\section{Ligand loss in the smallest model: one pair of hydroxyls}

In the following model of ZrCl$_4$ reacting with a hydroxylated silica surface, the number of chlorine ligands lost per zirconium depends on the precursor pressure $p$. A singly bound zirconium needs a second hydroxyl to lose a second ligand, and arriving precursors compete for that hydroxyl. Two hydroxyls suffice to show this competition in closed form.

\subsection{Premises}

Two irreversible reactions are kept:
\begin{equation}
\begin{aligned}
\mathrm{SiOH}+\mathrm{ZrCl_4}&\to\mathrm{SiOZrCl_3}+\mathrm{HCl},\\
\mathrm{SiOH}+\mathrm{SiOZrCl_3}&\to\mathrm{(SiO)_2ZrCl_2}+\mathrm{HCl}.
\end{aligned}
\end{equation}
The first, \emph{attachment}, has the rate $a=k_1p$ per hydroxyl. The second, \emph{bridging}, has the rate $k_2mh$ per area, where $m$ and $h$ are the densities of singly bound zirconium and of hydroxyls. The pressure is constant, HCl leaves without reacting again, and the exposure lasts until no hydroxyl is left. Initially $m=0$ and $h=h_0$.

The ligand loss $x$ is the total number of ligands lost divided by the total number of zirconium atoms bound. Each reaction consumes one hydroxyl and releases one ligand, so the ligands lost equal the initial hydroxyls. The control parameter is
\begin{equation}
\Lambda=\frac{k_2h_0}{a}=\frac{k_2h_0}{k_1p}.
\end{equation}

\subsection{The pair, solved exactly}

Divide the surface into isolated cells with two hydroxyls each. A cell has the area $A=2/h_0$. One singly bound zirconium and one hydroxyl in it have densities $1/A$ each, so they bridge at the rate
\begin{equation}
\kappa=A\,k_2\frac1A\,\frac1A=\frac{k_2}{A}=\frac{k_2h_0}{2}.
\end{equation}
The first event must be an attachment. The remaining hydroxyl then either bridges, at rate $\kappa$, or takes a second precursor, at rate $a$. The probability of bridging is
\begin{equation}
P=\int_0^\infty \kappa\,e^{-(a+\kappa)t}\,dt=\frac{\kappa}{a+\kappa}.
\end{equation}
A bridged cell holds one zirconium and an unbridged cell holds two, so the mean number is $2-P$. Averaged over many cells, the ligand loss is
\begin{equation}
x_2=\frac{2}{2-P}=\frac{2(a+\kappa)}{2a+\kappa}=\frac{2(2+\Lambda)}{4+\Lambda}.
\end{equation}
Its pressure dependence follows by differentiation at fixed $\kappa$:
\begin{equation}
\frac{dx_2}{dp}=-\frac{2k_1\kappa}{(2k_1p+\kappa)^2}<0.
\end{equation}
The loss falls from 2 at $p\to0$ to 1 at $p\to\infty$. It passes $3/2$ at $\Lambda=4$.

\subsection{The mean-field statement}

For a large, well-mixed surface the rate equations are
\begin{equation}
\frac{dh}{dt}=-(a+k_2m)h,\qquad \frac{dm}{dt}=(a-k_2m)h.
\end{equation}
Since $h$ decays at least as fast as $e^{-at}$, all hydroxyls are consumed in the end. Let $q=h_0-h$ be the density consumed so far. Dividing the equations gives
\begin{equation}
\frac{dm}{dq}=\frac{a-k_2m}{a+k_2m}.
\end{equation}
The substitution $k_2m/a=1-e^{-s}$, with $s=0$ at the start, turns this into $dq=(a/k_2)(2-e^{-s})\,ds$, hence
\begin{equation}
q=\frac{a}{k_2}\left(2s-1+e^{-s}\right).
\end{equation}
If $d$ is the density of bridged zirconium, then $q=m+2d$, and the total zirconium density is $m+d=(m+q)/2=as/k_2$. At the end $q=h_0$; call the final value of $s$ there $u$. Then
\begin{equation}
2u-1+e^{-u}=\Lambda,\qquad
x=\frac{h_0}{au/k_2}=\frac{\Lambda}{u}=2-\frac{1-e^{-u}}{u}.
\end{equation}
Because $(1-e^{-u})/u=\int_0^1e^{-uz}dz$ decreases with $u$, while $\Lambda$ increases with $u$, this $x$ also falls as the pressure rises.

\subsection{Numbers}

Take a model silica surface with 2 to 5 hydroxyls per nm$^2$ and assumed rate constants $k_1=$ 1 s$^{-1}$\,Pa$^{-1}$ and $k_2=$ 1 nm$^2$\,s$^{-1}$. The resulting pressures and losses belong to this model.

At $h_0=$ 5 nm$^{-2}$ and $p=$ 1 Pa, the pair has $a=$ 1 s$^{-1}$ and $\kappa=$ 2.50 s$^{-1}$. It bridges with probability 0.714 and holds 1.29 zirconium atoms on average, so $x_2=$ 1.56. The mean-field equation gives $u=$ 2.97 and $x=$ 1.68.

\begin{tabular}{ccccc}
$h_0$ (nm$^{-2}$) & $p$ (Pa) & $\Lambda$ & pair $x_2$ & mean-field $x$\\
\hline
2 & 0.1 & 20 & 1.83 & 1.90\\
2 & 1 & 2 & 1.33 & 1.46\\
2 & 10 & 0.200 & 1.05 & 1.09\\
5 & 0.1 & 50 & 1.93 & 1.96\\
5 & 1 & 5 & 1.56 & 1.68\\
5 & 10 & 0.500 & 1.11 & 1.18
\end{tabular}

In every row the pair loses fewer ligands per zirconium than the mean field. The pressure at which the loss equals $3/2$ shows the same shift. For 2 and 5 hydroxyls per nm$^2$ it is 0.500 and 1.25 Pa in the pair, but 0.837 and 2.09 Pa in mean field. Both models make this pressure proportional to $h_0$.

The ligand loss per zirconium is plotted against $\Lambda$, the only parameter on which it depends in either model; at fixed $h_0$ the pressure rises towards the left. Both curves climb from near 1 to near 2, with the pair below the mean field throughout. The mean field crosses $3/2$ at $\Lambda=$ 2.39, the pair only at $\Lambda=4$.

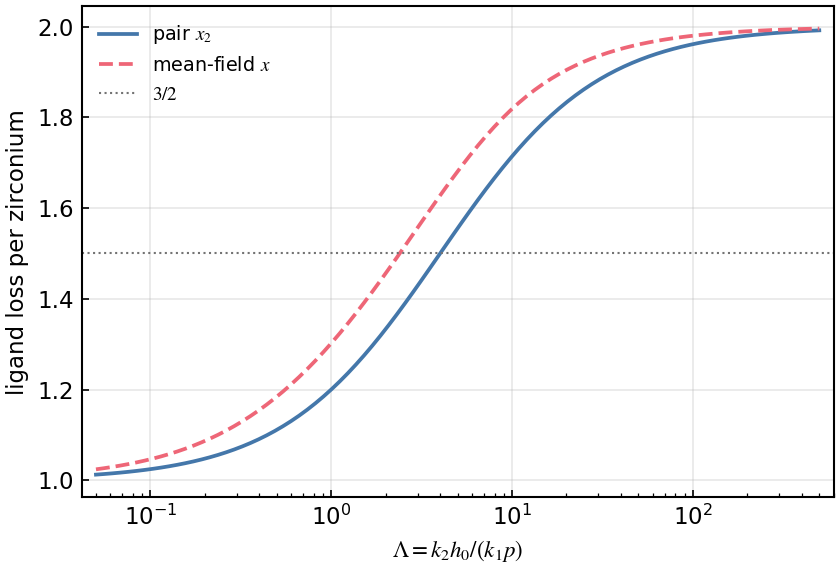

\subsection{Why the two formulas differ}

Both losses tend to 1 for $\Lambda\to0$ and to 2 for $\Lambda\to\infty$. The approach to these limits differs:
\begin{equation}
\begin{aligned}
\Lambda\to0:&\quad \frac{x_2-1}{\Lambda}\to\frac14,&\quad \frac{x-1}{\Lambda}&\to\frac12,\\
\Lambda\to\infty:&\quad \Lambda(2-x_2)\to4,&\quad \Lambda(2-x)&\to2.
\end{aligned}
\end{equation}
A cell with $N$ hydroxyls, all within reach of each other, connects the two models. At fixed $h_0$ its area is $N/h_0$, so one zirconium and one hydroxyl bridge at the rate $\Lambda a/N$. With $n$ hydroxyls and $j$ singly bound zirconium atoms present, attachment has the total rate $an$ and bridging $(\Lambda a/N)jn$. The factor $n$ cancels from the probabilities of the next event:
\begin{equation}
P_{\rm attach}=\frac{1}{1+\Lambda j/N},\qquad
P_{\rm bridge}=\frac{\Lambda j/N}{1+\Lambda j/N}.
\end{equation}

\paragraph{High pressure.} To first order in $\Lambda$, the event after $k$ attachments is a bridging with probability $\Lambda k/N$. Each bridging lowers the final number of zirconium atoms, $N$ without bridging, by one. The mean number is therefore $N-(\Lambda/N)\sum_{k=0}^{N-1}k=N-\Lambda(N-1)/2$, and
\begin{equation}
x_N=1+\frac{N-1}{2N}\,\Lambda+O(\Lambda^2).
\end{equation}
The factor $(N-1)/N$ arises because the hydroxyl used for attachment cannot also serve for bridging. It is $1/2$ for the pair and tends to 1 for large $N$.

\paragraph{Large cells.} The fraction $y=j/N$ changes by $\pm1/N$ per event, and its mean change is $1/N$ times $(1-\Lambda y)/(1+\Lambda y)$. This function is Lipschitz continuous for $y\ge0$. By Kurtz's law of large numbers, $y$ then follows, for $N\to\infty$ at fixed $\Lambda$,
\begin{equation}
\frac{dy}{d\sigma}=\frac{1-\Lambda y}{1+\Lambda y},\qquad \sigma=\frac{q}{h_0}.
\end{equation}
With $y=m/h_0$ this is the mean-field equation for $dm/dq$, so $x_N\to x$.

For finite $N$, the mean final number of zirconium atoms is $(N+\langle j\rangle)/2$, with $\langle j\rangle$ taken after $N$ events. At $\Lambda=$ 5, multiplying out the event probabilities for $N=$ 16 gives $x_N=$ 1.64, between the pair value 1.56 and the mean-field value 1.68.